# Acceptance rules for shooting and shifting moves

## Conventions

A frame $x=(q,p)$ is a point of phase space, and $\bar x=(q,-p)$ is its momentum reverse. A path $X=(x_0,\dots,x_n)$ is a sequence of frames a time $\Delta t$ apart. One step of the dynamics has the time-independent transition density $\Gamma(x\to y)$, normalised in $y$. I give the first frame a positive weight $\rho(x)=\rho(\bar x)$, which need not be normalised. The states $A$ and $B$ are disjoint regions of configuration space with indicator functions $h_A$ and $h_B$. A path of fixed length has the weight

$$W[X]=h_A(x_0)\,\rho(x_0)\prod_{i=0}^{n-1}\Gamma(x_i\to x_{i+1})\;h_B(x_n),\tag{1}$$

and I assume that the total weight of all paths is finite. Throughout, $X$ is the current path, with $W[X]>0$, and $Y$ is the trial path. The product $h_Ah_B$ without arguments refers to the first and last frames of $Y$. I write $\beta=1/k_BT$.

## Problem 1. Detailed balance in path space

*A move proposes $Y$ from $X$ with density $g(X\to Y)$. Find an acceptance probability that leaves $W$ stationary.*

**Solution.** I ask for equal flows in the two directions,

$$W[X]\,g(X\to Y)\,P_{\rm acc}(X\to Y)=W[Y]\,g(Y\to X)\,P_{\rm acc}(Y\to X),$$

and take the Metropolis–Hastings form

$$P_{\rm acc}=\min[1,R],\qquad R=\frac{W[Y]\,g(Y\to X)}{W[X]\,g(X\to Y)}.\tag{2}$$

The left side becomes the smaller of $W[X]g(X\to Y)$ and $W[Y]g(Y\to X)$. This is symmetric in $X$ and $Y$, so the flows agree. Summing over $X$, I find that the flow into each path equals the flow out of it, so $W$ is stationary.

A move may involve a choice, such as a frame index. I then pair each choice with the one that undoes it and apply (2) to each pair. The sum of balanced flows is balanced. Since $h_Ah_B$ is 0 or 1, I can take it outside the minimum.

## Problem 2. Shooting with deterministic dynamics

*Let one step be a map $\phi$ that preserves volume, $|\det D\phi|=1$, and is reversible, $\phi^{-1}(x)=\overline{\phi(\bar x)}$. Pick an index $s$ uniformly from $0,\dots,n$. Draw $y_s$ from a symmetric density, $\eta(x_s\to y_s)=\eta(y_s\to x_s)$, and integrate backward to index $0$ and forward to index $n$. Find $P_{\rm acc}$.*

**Solution.** The first frame fixes the path, so I use it as the path's coordinate. The weight with respect to $dx_0$ is $h_A(x_0)\rho(x_0)h_B(\phi^n(x_0))$. Reversibility lets me construct $y_0=\phi^{-s}(y_s)$ by reversing the momenta, taking $s$ steps and reversing them again.

The proposal is a density in $y_s$. Converting it to a density in $y_0$ gives

$$g(X\to Y)=\frac{\eta(x_s\to y_s)}{n+1}\left|\det\frac{\partial y_s}{\partial y_0}\right|=\frac{\eta(x_s\to y_s)}{n+1}.$$

The reverse move uses the same index and has the same density. Equation (2) therefore gives

$$P_{\rm acc}=h_Ah_B\min\left[1,\frac{\rho(y_0)}{\rho(x_0)}\right].\tag{3}$$

To move the ratio to the shooting point I need the further premise that the dynamics conserves the weight, $\rho(\phi(x))=\rho(x)$. Then

$$P_{\rm acc}=h_Ah_B\min\left[1,\frac{\rho(y_s)}{\rho(x_s)}\right].\tag{4}$$

For a time-independent Hamiltonian $H$ that is even in the momenta, the flow meets all three premises with $\rho=e^{-\beta H}$, by Liouville's theorem, time reversal and energy conservation.

The third premise does not follow from the other two, as I can show with a velocity Verlet step. It consists of a half kick, a drift and a half kick. Each is a reversible shear with unit Jacobian, and the sequence is a palindrome, so the whole step is reversible and preserves volume. For $H=(p^2+q^2)/2$ and step size $\delta$ it reads

$$q'=\left(1-\tfrac12\delta^2\right)q+\delta p,\qquad p'=p-\tfrac12\delta\,(q+q').$$

These give $p'^2-p^2=-(1-\delta^2/4)(q'^2-q^2)$, and hence

$$H(q',p')-H(q,p)=\tfrac18\delta^2\,(q'^2-q^2).$$

This map does not conserve $e^{-\beta H}$, so to sample (1) with it I use (3).

## Problem 3. Shooting with stochastic dynamics

*Define a backward step by reversing the momenta, taking a forward step and reversing them again: $\bar\Gamma(y\to x)=\Gamma(\bar y\to\bar x)$. Assume microscopic reversibility,*

$$\rho(x)\,\Gamma(x\to y)=\rho(y)\,\bar\Gamma(y\to x).\tag{5}$$

*Show that (4) holds when both branches are grown from $y_s$ with fresh noise.*

**Solution.** I apply (5) to the first step of the path, which moves $\rho$ from $x_0$ to $x_1$ and turns that step around. After $s$ applications I have

$$\rho(x_0)\prod_{i=0}^{n-1}\Gamma(x_i\to x_{i+1})=\rho(x_s)\,S_s[X],\tag{6}$$

where

$$S_s[X]=\prod_{i=0}^{s-1}\bar\Gamma(x_{i+1}\to x_i)\prod_{i=s}^{n-1}\Gamma(x_i\to x_{i+1})$$

and empty products equal 1. The factor $S_s[X]$ is also the probability density for growing the two branches of $X$ from $x_s$. The proposal density is thus $g(X\to Y)=\eta(x_s\to y_s)S_s[Y]/(n+1)$, and

$$R=h_Ah_B\,\frac{\rho(y_s)\,S_s[Y]}{\rho(x_s)\,S_s[X]}\cdot\frac{\eta(y_s\to x_s)\,S_s[X]}{\eta(x_s\to y_s)\,S_s[Y]}=h_Ah_B\,\frac{\rho(y_s)}{\rho(x_s)}.$$

Every transition density in the path weights has cancelled against one in the generation probabilities, and (4) follows. If I leave the shooting frame unperturbed and let the noise produce the new path, the rule reduces to $P_{\rm acc}=h_Ah_B$.

For a concrete kernel that obeys (5), I take one coordinate without momentum and the step $y=rx+\sqrt{1-r^2}\,\xi$, with $0<r<1$ and $\xi$ a standard normal variable. With $\rho=e^{-x^2/2}$,

$$\rho(x)\,\Gamma(x\to y)\propto\exp\left[-\frac{x^2-2rxy+y^2}{2(1-r^2)}\right],$$

which is symmetric in $x$ and $y$, as (5) requires here.

## Problem 4. Shifting

*Choose a direction with probability $1/2$, and a number $m$ between $1$ and $n$ with a path-independent probability $c_m$. A forward shift deletes the first $m$ frames and grows $m$ new ones at the end. A backward shift deletes the last $m$ frames and grows $m$ new ones backward from the start. Find $P_{\rm acc}$.*

**Solution.** A forward shift is undone by a backward shift with the same $m$. I join the two paths into one sequence $z_0,\dots,z_{n+m}$, with $X=(z_0,\dots,z_n)$ and $Y=(z_m,\dots,z_{n+m})$. Then

$$W[X]\,g(X\to Y)=\frac{c_m}{2}\,\rho(z_0)\prod_{i=0}^{n+m-1}\Gamma(z_i\to z_{i+1}).$$

The reverse move has to regrow the deleted frames, so

$$W[Y]\,g(Y\to X)=h_Ah_B\,\frac{c_m}{2}\,\rho(z_m)\prod_{i=0}^{m-1}\bar\Gamma(z_{i+1}\to z_i)\prod_{i=m}^{n+m-1}\Gamma(z_i\to z_{i+1}).$$

By (6), applied to the joined sequence with $s=m$, the two expressions agree apart from the indicators. Exchanging the roles of $X$ and $Y$ covers the backward shift. In either direction

$$P_{\rm acc}=h_Ah_B.\tag{7}$$

For deterministic dynamics the move is $y_0=\phi^{\pm m}(x_0)$. Its Jacobian is 1, and the three premises behind (4) give $\rho(y_0)=\rho(x_0)$, so (7) holds again.

## Problem 5. Paths of flexible length

*Let a path start in $A$, end in $B$, and have $L\ge1$ interior frames, all outside both states. Its weight is (1) with $n=L+1$. Pick an interior frame uniformly and perturb it symmetrically, rejecting the trial if the perturbed frame lies in $A$ or $B$. Grow each branch until it first enters either state, and assume that this happens with probability 1. Find $P_{\rm acc}$ under the premises of (4) or (5).*

**Solution.** The shooting frame has index $s$ in the old path. Its index $s'$ in the new path is set by the length of the backward branch. The forward move selects its frame with probability $1/L_{\rm old}$, and the reverse move must select frame $s'$, with probability $1/L_{\rm new}$:

$$g(X\to Y)=\frac{\eta(x_s\to y_{s'})\,S_{s'}[Y]}{L_{\rm old}},\qquad g(Y\to X)=\frac{\eta(y_{s'}\to x_s)\,S_s[X]}{L_{\rm new}}.$$

The stopping rule adds no factor, because the frames themselves determine where a branch stops. Equation (6) holds for any length and index, so the factors $S$ cancel as before. For deterministic dynamics, the unit Jacobians of $x_0\mapsto x_s$ and $y_0\mapsto y_{s'}$ and the conservation of $\rho$ do the same work. The selection probabilities remain:

$$P_{\rm acc}=h_Ah_B\min\left[1,\frac{L_{\rm old}}{L_{\rm new}}\,\frac{\rho(y_{s'})}{\rho(x_s)}\right].\tag{8}$$

Here $L$ counts the frames that can be selected for shooting.

If I insert the weight $LW$ in (2) in place of $W$, the lengths cancel from $R$. Omitting the length factor from (8) therefore makes $LW$ stationary. The average of a path property $O$ in that ensemble is

$$\langle O\rangle_{\rm omit}=\frac{\langle LO\rangle}{\langle L\rangle},\tag{9}$$

where plain brackets denote averages with $W$.

## Problem 6. A check by enumeration

*A walker on the sites $0,1,2,3$ steps left or right with probability $1/2$ and stays put if the step would leave the chain. Take $A=\{0\}$ and $B=\{3\}$, and shoot without perturbation. Verify (8) and evaluate (9) for $O=L$.*

**Solution.** The kernel is symmetric, so (5) holds with constant $\rho$. A transition path consists of site 0, then $j\ge1$ repetitions of the pair $1,2$, then site 3. It has $L=2j$ and a weight proportional to $4^{-j}$.

Whichever frame I select, a trial path with $j'$ pairs has $j'$ frames on the same site, and each can serve as its shooting frame. Each such way of growing it takes $2j'+1$ steps, so

$$g(j\to j')=\tfrac12\,j'\,4^{-j'}.$$

These probabilities sum to $2/9$, the chance that a trial runs from $A$ to $B$. With (8), the flow is proportional to

$$4^{-j}\,g(j\to j')\min\left[1,\frac{j}{j'}\right]=\tfrac12\,4^{-j-j'}\min(j,j'),$$

which is symmetric, as required. Summing the geometric series and its derivatives gives $\langle L\rangle=8/3$ and $\langle L\rangle_{\rm omit}=\langle L^2\rangle/\langle L\rangle=10/3$.

## Problem 7. A model CdSe nanocrystal under static pressure

*Describe the wurtzite to rocksalt transformation of 100 CdSe formula units by one collective coordinate, at a temperature of 300 K and a static pressure $P_0$ of 5 GPa. Find the duration of a transition path as a function of its energy.*

**Solution.** I take a dimensionless coordinate $q$, with wurtzite as state $A$ ($q<-1$) and rocksalt as state $B$ ($q>1$). The compiled lattice constants of bulk wurtzite CdSe, listed by PVEducation, are $a$ = 4.2985 Å and $c$ = 7.0152 Å. The hexagonal cell holds two formula units, so the volume of one is $v_0=\sqrt3\,a^2c/4$ = 56.1 Å³. In the model I assign this volume to the wurtzite state at the working temperature and pressure.

I assume that the transformation removes a fraction 0.2 of it, so that $\Delta v$ = 11.2 Å³. For $N$ formula units and $|q|\le1$, I take the volume and internal energy to be

$$V(q)=N\left[v_0-\tfrac12\Delta v\,(1+q)\right],\qquad U(q)=\tfrac12N\,(uq-\kappa q^2).$$

The energy difference $u$ = 0.2 eV and the curvature $\kappa$ = 0.2 eV are assumed. Outside this interval $U$ and $V$ keep their boundary values, so a trajectory that leaves it does not return.

The inertia is $M=N\mu\ell^2$, with an assumed displacement $\ell$ = 0.5 Å per unit of $q$. Here $\mu$ is the reduced mass formed from 112.41 amu for Cd and 78.97 amu for Se. All results below belong to this model.

I use the Hamiltonian flow of

$$H=\frac{p^2}{2M}+G(q),\qquad G=U+P_0V,$$

with $\rho=e^{-\beta H}$ and frames $\Delta t$ = 1 fs apart. The premises of (4), (7) and (8) are then met. Completing the square in the enthalpy $G$ gives

$$G(q)=G^*-\tfrac12N\kappa\,(q-q^*)^2,\qquad q^*=\frac{u-P_0\Delta v}{2\kappa}.$$

Raising the pressure moves the barrier top toward wurtzite. At the given pressure $q^*$ = −0.376, which lies between the states. In units of $k_BT$ the top stands above them by

$$d_A=\tfrac12\beta N\kappa\,(1+q^*)^2,\qquad d_B=\tfrac12\beta N\kappa\,(1-q^*)^2,$$

which are 151 and 732.

A path from $A$ to $B$ needs $p>0$ and $\varepsilon=\beta(H-G^*)>0$. Measuring time from its passage over the top, I solve the equation of motion to get

$$q-q^*=\sqrt{\frac{2\varepsilon}{\beta N\kappa}}\,\sinh\omega t,\qquad\omega=\sqrt{\frac{N\kappa}{M}},$$

with $\omega$ = 12.9 ps⁻¹. The times from the edge of $A$ to the top and from the top to the edge of $B$, and the total duration, are

$$t_{A,B}=\frac1\omega\,\operatorname{arsinh}\sqrt{\frac{d_{A,B}}{\varepsilon}},\qquad\tau(\varepsilon)=t_A+t_B.\tag{10}$$

The duration decreases monotonically with $\varepsilon$. I invert it with the identity $\sinh^2(x+y)=\sinh^2x+\sinh^2y+2\sinh x\sinh y\cosh(x+y)$, which gives the energy of a path of duration $t$:

$$\varepsilon_t=\frac{d_A+d_B+2\sqrt{d_Ad_B}\,\cosh\omega t}{\sinh^2\omega t}.\tag{11}$$

## Problem 8. Shooting moves for the nanocrystal

*Write $w=p/\sqrt{Mk_BT}$. A flexible-length path has a frame at the barrier top with $w$ = 0.5, and this frame is selected. A symmetric momentum kick produces $w'$ = 0.1, 0.7, 1.5 or −0.2. Find the acceptance probability of each trial.*

**Solution.** The kick leaves $q$ unchanged, so both $U$ and $P_0V$ cancel from the ratio of weights. Equation (8) becomes

$$P_{\rm acc}=h_Ah_B\min\left[1,\frac{L_{\rm old}}{L_{\rm new}}\,e^{-(w'^2-w^2)/2}\right].\tag{12}$$

The pressure acts on this rule through the trajectories, which set the indicators and the lengths. At the top $\varepsilon=w^2/2$, and counting the frames on both sides of it gives

$$L=\lfloor t_A/\Delta t\rfloor+\lfloor t_B/\Delta t\rfloor+1.$$

From (10), the old path has $L_{\rm old}$ = 718. The three trials with $w'>0$ run from $A$ to $B$, and I obtain:

| $w'$ | $L_{\rm new}$ | $e^{-(w'^2-w^2)/2}$ | $L_{\rm old}/L_{\rm new}$ | $P_{\rm acc}$ |
|---|---|---|---|---|
| 0.1 | 968 | 1.13 | 0.742 | 0.836 |
| 0.7 | 666 | 0.887 | 1.08 | 0.956 |
| 1.5 | 548 | 0.368 | 1.31 | 0.482 |

The first trial lowers the energy, but it lengthens the path enough to bring its acceptance probability below 1. The other two shorten the path, and the length factor raises their acceptance above the Boltzmann factor. The trial with $w'$ = −0.2 runs from rocksalt to wurtzite, so it has $h_Ah_B=0$ and is rejected.

The acceptance probability reaches 1 only in a narrow range just below $w'=w$ and falls on both sides of it. The figure shows (12) for $w'>0$, at fixed $w$ = 0.5 and $P_0$ = 5 GPa, together with the length factor and the rule that omits it. That rule accepts every trial with $0<w'<w$, however long the path lingers near the barrier top, and accepts too few of the faster, shorter paths with $w'>w$.

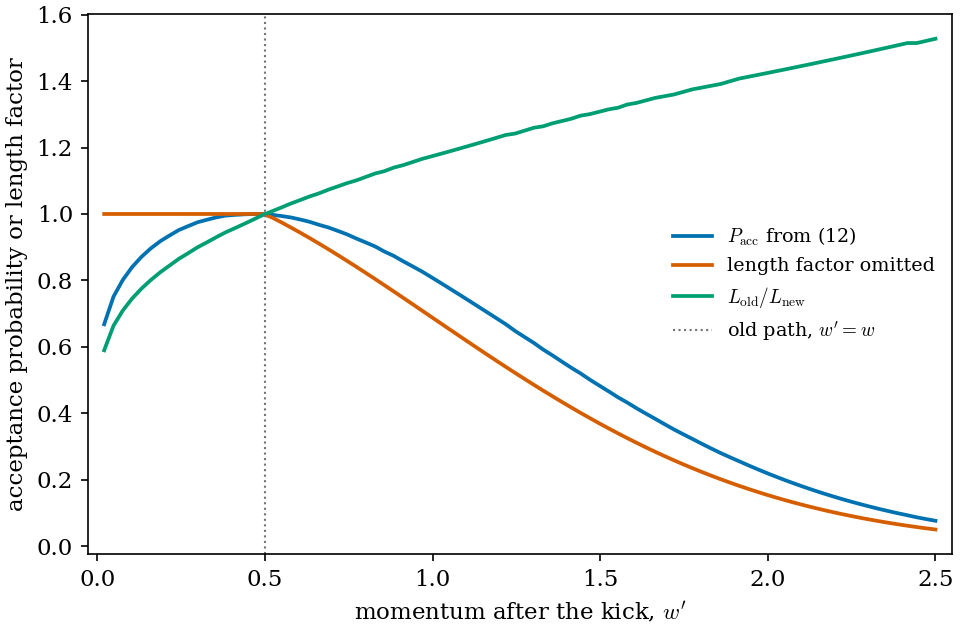

## Problem 9. Length bias and shifting for the nanocrystal

*(a) Find the mean energy and duration of flexible-length paths, with and without the length factor. (b) For paths of fixed duration $\Theta=n\Delta t$ = 2 ps, find the mean acceptance of shifts by $m\Delta t$ = 0.5 ps.*

**Solution.** I label a path by its energy and by the time $t_{\rm in}$ from its first frame to its crossing of $q=-1$. In state $A$, $|dq|=(p/M)\,dt_{\rm in}$ and $dH=(p/M)\,dp$. The weight $\rho\,dq\,dp$ is therefore proportional to $e^{-\varepsilon}\,d\varepsilon\,dt_{\rm in}$.

(a) The first frame of a flexible-length path is its last in $A$, so $t_{\rm in}$ is uniform over one step. A path with no interior frame needs $\tau<\Delta t$, which by (11) means $\varepsilon$ above 9.3 × 10⁶. Such paths make up at most the fraction $e^{-\varepsilon_{\Delta t}}$ of the weight, and I drop this correction. The energy then has the density $e^{-\varepsilon}$, so $\langle\varepsilon\rangle=1$. Integrating (10) against this density gives $\langle\tau\rangle$ = 602 fs.

At fixed energy, the average of $L$ over $t_{\rm in}$ is $\tau/\Delta t$. Equation (9) then gives

$$\langle\varepsilon\rangle_{\rm omit}=\frac{\langle\varepsilon\tau\rangle}{\langle\tau\rangle},\qquad\langle\tau\rangle_{\rm omit}=\frac{\langle\tau^2\rangle}{\langle\tau\rangle}.$$

By quadrature these are 0.872 and 619 fs. Omitting the length factor lowers the mean energy above the barrier by 13% and raises the mean duration by 2.7%.

(b) A path of fixed duration connects $A$ to $B$ when $0<t_{\rm in}<\Theta-\tau$. The total weight of these paths is proportional to

$$F(\Theta)=\int_{\varepsilon_\Theta}^{\infty}e^{-\varepsilon}\,[\Theta-\tau(\varepsilon)]\,d\varepsilon.$$

A shift keeps $\varepsilon$ and changes $t_{\rm in}$ by $\mp m\Delta t$. By (7) it is accepted when the new $t_{\rm in}$ stays in the same window. For either direction, the starting values for which this happens fill an interval of length $\max(0,\Theta-\tau-m\Delta t)$. Averaging over the ensemble gives

$$\langle P_{\rm acc}\rangle=\frac{F(\Theta-m\Delta t)}{F(\Theta)}.$$

For the model nanocrystal at 5 GPa, the mean acceptance of these shifts is 0.642.